# Office hours: how quiet can a varactor parametric amplifier be?

**Lecturer:** A pumped varactor has elastance (inverse capacitance)
$$S(t)=S_0+2S_1\cos\omega_p t,\qquad S_1>0,$$
in series with a constant resistance $R_s$ at temperature $T_d$. Small currents flow at the signal frequency $\omega_s$ and at the idler frequency $\omega_i=\omega_p-\omega_s\neq\omega_s$; all other sidebands are open-circuited. Lossless series reactances tune out $S_0$ at both frequencies. I write
$$i(t)=I_se^{j\omega_st}+I_ie^{j\omega_it}+\text{c.c.},\qquad \omega_m=\frac{S_1}{R_s}.$$

## Problem 1: the resistance at the signal port

**Lecturer:** The idler loop is closed and contains no resistance but $R_s$. Find the resistance seen at $\omega_s$.

**Student:** I would say $R_s$. A capacitor has no resistance, whether it is pumped or not.

**Lecturer:** Test that on the voltage.

**Solution.** The charge amplitudes are $Q=I/(j\omega)$, and the elastance voltage is $S(t)q(t)$. The term $S_1e^{j\omega_pt}$ multiplies $Q_i^*e^{-j\omega_it}$ and produces a voltage at $\omega_p-\omega_i=\omega_s$. Since $Q_i^*=jI_i^*/\omega_i$, the tuned signal loop obeys
$$V_s=R_sI_s+\frac{jS_1}{\omega_i}I_i^*.$$
The same step at the idler, followed by complex conjugation, gives
$$0=R_sI_i^*-\frac{jS_1}{\omega_s}I_s .$$
Hence $I_i^*=j(\omega_m/\omega_s)I_s$, and substitution yields
$$\boxed{R_{\rm in}=\frac{V_s}{I_s}=R_s\left(1-\frac{\omega_m^2}{\omega_s\omega_i}\right)}$$
It is negative when $\omega_s\omega_i<\omega_m^2$.

**Student:** Then a lossless element is delivering power. From where?

**Lecturer:** Compute it. The elastance delivers $P_s=2|I_s|^2S_1^2/(\omega_s\omega_iR_s)$ at the signal frequency. At the idler it delivers what $R_s$ dissipates there, $P_i=2R_s|I_i|^2=2|I_s|^2S_1^2/(\omega_s^2R_s)$. Both are positive, and the elastance dissipates nothing, so the pump supplies their sum. The two results also give $P_s/\omega_s=P_i/\omega_i$, which is the Manley–Rowe relation for this pair of frequencies.

## Problem 2: the noise at the signal port

**Lecturer:** Let $R_s$ be the sole noise source in the diode, with the classical Nyquist mean square voltage $4k_BT_dR_sB$ in a bandwidth $B$. There is no conduction current, hence no shot noise. Find the total noise voltage in series with $R_{\rm in}$.

**Student:** One resistor, one noise voltage. That is $4k_BT_dR_sB$, and we are finished.

**Lecturer:** The resistor also makes noise in the idler band. Follow it through the pumped elastance.

**Solution.** Let $E_i$ be the noise amplitude in the idler loop. The conjugated idler equation becomes
$$E_i^*=R_sI_i^*-\frac{jS_1}{\omega_s}I_s
\quad\Longrightarrow\quad
I_i^*=\frac{E_i^*}{R_s}+\frac{j\omega_m}{\omega_s}I_s .$$
The second term reproduces $R_{\rm in}$. The first adds a voltage $j(\omega_m/\omega_i)E_i^*$ to the signal loop, so the idler noise arrives with its mean square multiplied by $\omega_m^2/\omega_i^2$.

**Student:** But both noises come from the same resistor. Shouldn't they be correlated, so that amplitudes add rather than squares?

**Lecturer:** The thermal noise of a constant resistor at a constant temperature is stationary, and stationary noise is uncorrelated between disjoint frequency bands. The signal and idler bands are disjoint here. The mean squares therefore add:
$$\boxed{\overline{e^2}=4k_BT_dR_sB\left(1+\frac{\omega_m^2}{\omega_i^2}\right)}$$

## Problem 3: from noise voltage to noise temperature

**Lecturer:** Connect the signal port to an ideal, lossless circulator of real impedance $Z_0$. The wave reflected from the diode is the amplified output. Define the noise temperature $T_e$ as the diode's output noise power divided by $k_BBG$, where $G$ is the power gain. Find $T_e$.

**Solution.** Write $R_{\rm in}=-\rho_n$ with $\rho_n>0$. Stability of the tuned loop requires a positive total resistance, so $Z_0>\rho_n$. The reflection gain is
$$G=\left(\frac{Z_0+\rho_n}{Z_0-\rho_n}\right)^2 .$$
The noise voltage drives a current through $Z_0-\rho_n$ and delivers $\overline{e^2}Z_0/(Z_0-\rho_n)^2$ to the line. Division by $k_BBG$ gives
$$T_e=\frac{\overline{e^2}}{k_BB}\,\frac{Z_0}{(Z_0+\rho_n)^2}.$$
The gain formula also implies
$$1-\frac1G=\frac{4Z_0\rho_n}{(Z_0+\rho_n)^2},$$
so that
$$T_e=\left(1-\frac1G\right)\frac{\overline{e^2}}{4k_BB\rho_n}.$$
Insert the results of Problems 1 and 2:
$$\boxed{T_e=\left(1-\frac1G\right)T_\infty,\qquad
T_\infty=T_d\,\frac{1+\omega_m^2/\omega_i^2}{\omega_m^2/(\omega_s\omega_i)-1}}$$

**Student:** So if I raise $Z_0$ and leave the diode and its pump unchanged, $T_\infty$ stays fixed, and both the gain and the noise temperature fall. Why not run at low gain and claim a better amplifier?

**Lecturer:** Because of what follows it. A second stage with noise temperature $T_2$ adds $T_2/G$ to the input noise temperature of the chain. As $G\to1$ by raising $Z_0$ with the diode and pump unchanged, the diode's contribution vanishes, but the chain then has the noise temperature $T_2$ of the second stage. At high gain, $G\to\infty$, the second-stage term vanishes and the chain has $T_\infty$. That is the quantity to minimise.

## Problem 4: the best pump frequency

**Lecturer:** With $\omega_s$, $\omega_m$ and $T_d$ fixed, choose $\omega_p$ to minimise $T_\infty$.

**Student:** Easy. The idler noise carries the factor $\omega_m^2/\omega_i^2$, so I pump as high as I can.

**Lecturer:** What happens to the negative resistance when you do?

**Student:** It is proportional to $\omega_m^2/(\omega_s\omega_i)-1$. It shrinks, and it sits in the denominator.

**Lecturer:** So there is a compromise. Find it.

**Solution.** Put $r=\omega_s/\omega_m$ and $x=\omega_i/\omega_m$. Then
$$\frac{T_\infty}{T_d}=f(x)=\frac{r(1+x^2)}{x(1-rx)},\qquad 0<x<\frac1r,$$
where the upper bound is the condition for negative resistance. The function is positive and diverges at both ends of the interval, so it has a minimum inside. Setting $f'(x)=0$ gives
$$2x(x-rx^2)=(1+x^2)(1-2rx).$$
The cubic terms cancel, and what remains is
$$x^2+2rx-1=0\quad\Longrightarrow\quad x=\sqrt{1+r^2}-r .$$
The other root is negative, so this stationary point is the minimum. The pump frequency follows from $\omega_p=\omega_s+\omega_i=\omega_m(r+x)$:
$$\boxed{\omega_p=\sqrt{\omega_s^2+\omega_m^2}}$$
For the value of the minimum, the stationarity condition says that $f$ equals the ratio of the derivatives of numerator and denominator, $f=2rx/(1-2rx)$. The quadratic equation gives $1-2rx=x^2$, so $f=2r/x$. Since $1/x=r+\sqrt{1+r^2}$,
$$\boxed{T_{\min}=2T_d\,r\left(r+\sqrt{1+r^2}\right)}$$

**Student:** You forced the idler to be loaded by $R_s$ alone. Perhaps an extra idler resistor would do better.

**Lecturer:** Put one in at the same temperature $T_d$, so that the total idler resistance is $\rho R_s$ with $\rho\ge1$. Repeating Problems 1 to 3 gives
$$\frac{T_\infty}{T_d}=\frac{r(1+\rho x^2)}{x(1-r\rho x)} .$$
As $\rho$ grows, the numerator rises and the denominator falls. At every idler frequency that still gives negative resistance, the extra resistor raises the noise.

**Student:** And can the amplifier be quieter than its own diode is warm?

**Lecturer:** Set $T_{\min}=T_d$. Then $2r\sqrt{1+r^2}=1-2r^2$, and squaring gives $8r^2=1$. Because $T_{\min}$ increases with $r$, the answer is yes for $\omega_s<\omega_m/(2\sqrt2)$.

## Problem 5: a cooled GaAs Schottky varactor

**Lecturer:** A GaAs Schottky varactor at 77 K amplifies a signal at 30 GHz. Its pumped figure is $\omega_m/2\pi=$ 200 GHz. Find the best pump frequency, the least noise temperature at high gain, and the circulator impedance for a power gain of 100.

**Student:** Don't I need the band gap or the permittivity of GaAs?

**Lecturer:** Look at the boxed formula. The material enters through $S_1$ and $R_s$, and their ratio is already given as $\omega_m$.

**Solution.** The frequency ratio is $r=$ 0.150. The optimum frequencies are
$$\frac{\omega_p}{2\pi}=202.2\ \text{GHz},\qquad \frac{\omega_i}{2\pi}=172.2\ \text{GHz}.$$
The least noise temperature at high gain is
$$\boxed{T_{\min}=26.8\ \text{K}}$$

The negative resistance has magnitude $\rho_n=$ 6.74 $R_s$. Solving the gain formula for the impedance gives
$$Z_0=\rho_n\,\frac{\sqrt G+1}{\sqrt G-1}=8.24\,R_s .$$
At this gain the noise temperature of the diode stage is $(1-1/G)T_{\min}=$ 26.6 K.

**Student:** I still want to see that my "pump as high as you can" loses.

**Lecturer:** Then evaluate $T_\infty$ on either side of the optimum.

| Idler (GHz) | Pump (GHz) | $\rho_n/R_s$ | $T_\infty$ (K) |
|---|---|---|---|
| 60 | 90 | 21.2 | 43.9 |
| 172.2 | 202.2 | 6.74 | 26.8 |
| 400 | 430 | 2.33 | 41.2 |

In the first row the idler noise is converted too strongly. In the last row the negative resistance is too small compared with $R_s$. Both rows are noisier than the optimum.

The total $T_\infty$ has a single minimum, at a pump frequency of 202.2 GHz. It is plotted against the pump frequency together with its two parts, the contributions of the noise in the signal and idler bands, for a signal at 30 GHz, $\omega_m/2\pi=$ 200 GHz and $T_d=$ 77 K. As the pump frequency rises, the idler part falls and the signal part grows, which is the compromise of Problem 4.

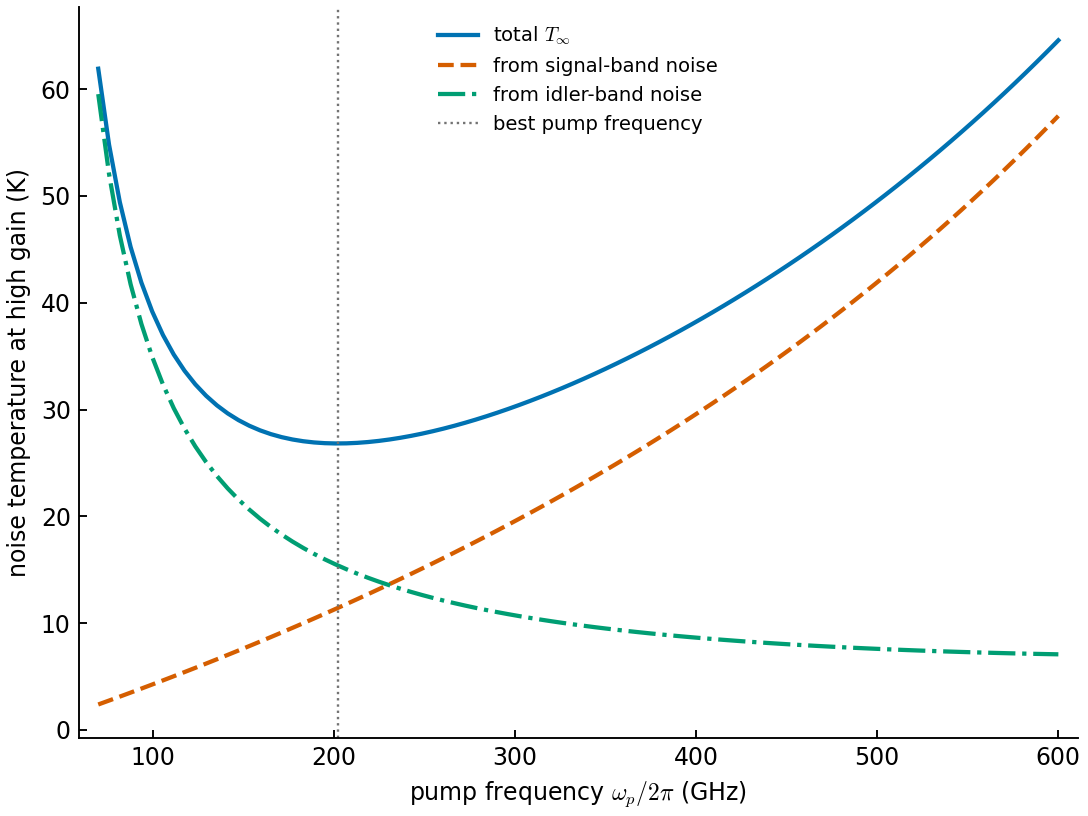

**Student:** One last objection. You used classical noise, but the idler frequency is high and the diode is cold.

**Lecturer:** Compare the energies: $hf_i/(k_BT_d)=$ 0.107. The symmetrised Callen–Welton spectrum, which includes zero-point fluctuations, replaces $k_BT_d$ by $\tfrac12hf\coth[hf/(2k_BT_d)]$. At the idler this exceeds the classical value by 0.096 percent. The correction factor increases with frequency, so at the lower signal frequency the excess is smaller still.

**Student:** So the recipe is to cool the diode, raise $S_1/R_s$, and pump at $\sqrt{\omega_s^2+\omega_m^2}$.

**Lecturer:** Each part follows from the formula: $T_{\min}$ is proportional to $T_d$ at fixed $\omega_m$, and it falls as $r=\omega_sR_s/S_1$ falls. When $\omega_m$ changes, the best pump frequency moves with it.